## Slope of a field plate for a constant lateral field

A fully depleted n-type film of thickness $d$ and permittivity $\varepsilon_s$ carries $n_s$ ionised donors per unit area, hence the sheet charge $+qn_s$ with $q>0$. A dielectric of permittivity $\varepsilon_d$ and thickness $t(x)$ separates it from a metal plate at source potential, which is the zero of potential. The buried insulator below is taken as so thick that no vertical flux enters it. The structure is uniform across its width.

The coordinate $x$ runs towards the drain from the point where the film potential $\varphi$ is zero. The design target is $\varphi=E_0x$ with $E_0>0$. The field component is then $E_x=-E_0$, and $E_0$ denotes its magnitude.

### The taper

In the gradual limit, $\varphi$ is uniform through the film depth and the vertical field in the dielectric is $\varphi/t$. Gauss's law for a slice of film between $x$ and $x+dx$ gives

$$
-\varepsilon_s d\,\frac{d^2\varphi}{dx^2}+\frac{\varepsilon_d\,\varphi}{t(x)}=qn_s .
$$

The first term is the net lateral outflow of flux, and the second is the flux to the plate. For $\varphi=E_0x$ the first term vanishes, so the plate must take up the flux of all the donors at every $x$:

$$
t(x)=s\,x,\qquad s=\frac{\varepsilon_dE_0}{qn_s}.
$$

For this straight plate the result also holds without the small-slope premise. Let $y$ be the height above the film. The potential

$$
\psi(x,y)=E_0\left(x-\frac{y}{s}\right)
$$

satisfies Laplace's equation in the dielectric, equals $E_0x$ at the film and vanishes on the plate $y=sx$. Its upward field is $E_0/s$, and $\varepsilon_dE_0/s=qn_s$ returns the same slope.

### Reference design and question

A silicon-on-insulator drift film has $n_s=$ 10¹² cm$^{-2}$ and $d=$ 0.2 µm. The target field is $E_0=$ 5 × 10⁴ V/cm over a length $L=$ 40 µm. The dielectric has an assumed relative permittivity of 3.9. The slope is then $s=$ 0.108, the thickness at the drain end is $t(L)=$ 4.31 µm, and the potential there is $E_0L=$ 200 V.

**Question.** One condition is changed at a time. How must the plate change if $E_0$ is to stay the same? For a change of donor dose or dielectric, how does the field change if the plate is already built?

### Change 1: the donor dose rises by 10 %

*Reasoning.* At the same film potential, the plate must take up more flux. This needs a stronger vertical field, hence a thinner dielectric: the slope falls. If the plate is already built, the thickness cannot adapt. The film potential must rise instead, in proportion to the charge, and the lateral field rises with it.

*Calculation.* At fixed $E_0$, $s\propto 1/n_s$. The new slope is 0.0980, a decrease of 9.09 %. At fixed $s$,

$$
E_0=\frac{qn_s s}{\varepsilon_d},
$$

so the field rises by 10 % to 55000 V/cm.

The second answer requires the drain-end potential to be raised to 220 V, so that the new linear profile meets its boundary value. It is then the sole solution of the flux equation with these end values. The difference $u$ of two solutions would vanish at both ends and obey $\varepsilon_s d\,u''=\varepsilon_du/t$, which permits neither a positive maximum nor a negative minimum.

### Change 2: a dielectric of higher permittivity

The relative permittivity is changed to an assumed value of 7.5.

*Reasoning.* The flux to the plate is fixed by the donors. A higher permittivity carries this flux with a weaker vertical field, so a given film potential needs a thicker dielectric: the slope rises. On a plate already built, the weaker vertical field across the old thickness gives a lower film potential, so the lateral field falls.

*Calculation.* At fixed $E_0$, $s\propto\varepsilon_d$, and the slope becomes 0.207, larger by a factor of 1.92. At fixed $s$, $E_0\propto1/\varepsilon_d$, and the field becomes 26000 V/cm, a factor of 0.520 times the old one. The drain-end potential is again matched to the linear profile, here 104 V.

### Change 3: a film twice as thick with the same dose

*Reasoning.* Thickness enters the flux equation through the lateral term alone, and this term is zero for a constant field. The slope should not change.

*Calculation.* To test this without assuming a uniform potential through the depth, let the donors be spread evenly and let $z$ be the depth below the upper film surface. The potential in the film is $E_0x+g(z)$, with

$$
g(z)=\frac{qn_s}{\varepsilon_s}\left(z-\frac{z^2}{2d}\right).
$$

This satisfies Poisson's equation, has no vertical field at $z=d$, and sends the flux $qn_s$ through the upper surface for any $d$. With $\varphi$ read at that surface, $s$ is unchanged. What changes is the potential difference across the film,

$$
g(d)=\frac{qn_sd}{2\varepsilon_s}.
$$

With a static dielectric constant of 11.7 for silicon at 300 K (compiled value, Ioffe Institute), it doubles from 1.55 V to 3.09 V. It is the same at every $x$ and adds nothing to the lateral field.

### Change 4: the plate is held at −10 V

*Reasoning.* The vertical field is set by the donors and stays the same. The voltage between film and plate is larger by the same amount at every $x$. The dielectric therefore needs a uniform extra thickness, and the slope does not change.

*Calculation.* Write the plate potential as $-B$. Then $\varepsilon_d(E_0x+B)/t=qn_s$ gives

$$
t(x)=s\,x+\frac{\varepsilon_dB}{qn_s}.
$$

The extra thickness is 0.216 µm, present already at $x=0$.

### Change 5: a conducting substrate at source potential

The buried insulator now has the finite thickness $t_b=$ 20 µm and an assumed relative permittivity of 3.9. Below it lies a conductor at zero potential.

*Reasoning.* The substrate takes part of the donor flux, so less is left for the plate and the upper dielectric must be thicker. The substrate's share grows with the film potential, hence towards the drain. The straight taper must become one that steepens with $x$.

*Calculation.* In the gradual limit, with $\varphi$ uniform through the film depth, the flux balance is

$$
\frac{\varepsilon_dE_0x}{t}+\frac{\varepsilon_bE_0x}{t_b}=qn_s .
$$

Solving for $t$ gives

$$
t(x)=\frac{s\,x}{1-x/x_c},\qquad x_c=\frac{qn_st_b}{\varepsilon_bE_0},
$$

and the local slope is

$$
\frac{dt}{dx}=\frac{s}{(1-x/x_c)^2}.
$$

Here $x_c=$ 186 µm, which exceeds $L$. At the drain end the thickness rises from 4.31 to 5.49 µm, by 27.5 %. The local slope there rises by 62.5 %, while at $x=0$ it keeps its old value. At $x_c$ the substrate takes the whole donor flux and $t$ diverges. Beyond $x_c$ no positive thickness of dielectric under a plate at source potential gives the target field.

### Summary at fixed $E_0$

| Change | Slope at $x=L$ | Thickness at $x=L$ (µm) |
|---|---:|---:|
| Reference | 0.108 | 4.31 |
| Higher dose | 0.0980 | 3.92 |
| Higher $\varepsilon_d$ | 0.207 | 8.29 |
| Thicker film, same dose | 0.108 | 4.31 |
| Negative plate potential | 0.108 | 4.53 |
| Substrate at source potential | 0.175 | 5.49 |

Dose and substrate change the flux that the plate must take up, permittivity changes the vertical field that carries it, and plate potential changes the voltage that this field must span.

The plot below shows the plate profiles $t(x)$ that keep $E_0=$ 5 × 10⁴ V/cm, with one condition changed at a time and all others held at the reference design. Dose and permittivity tilt the straight line about its origin, and the negative plate potential shifts it upwards without a change of slope. Only the substrate bends the profile, which leaves the reference line gradually towards the drain.

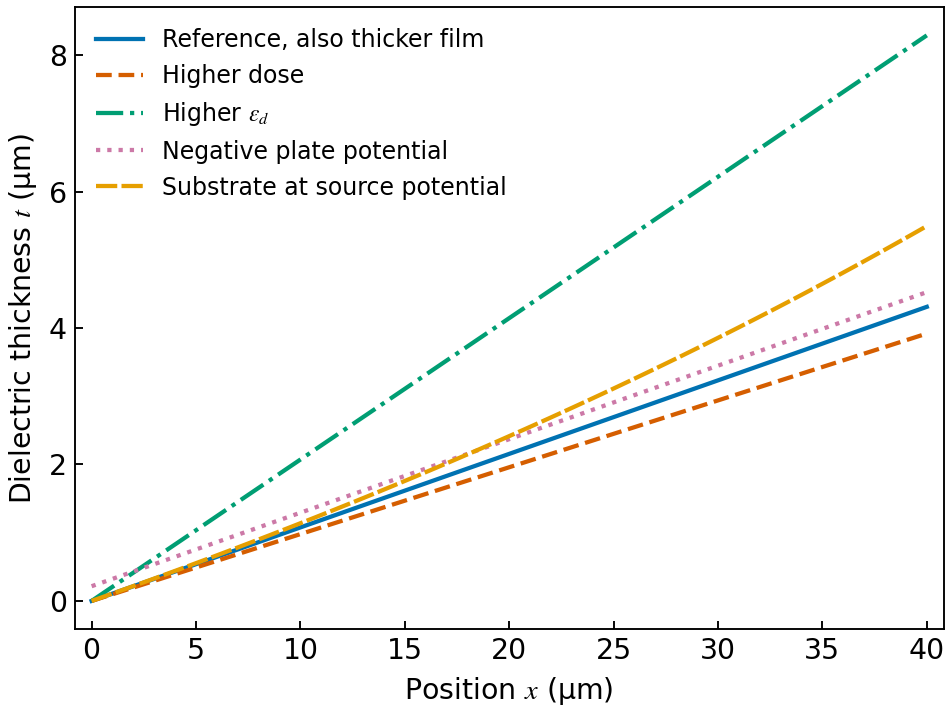

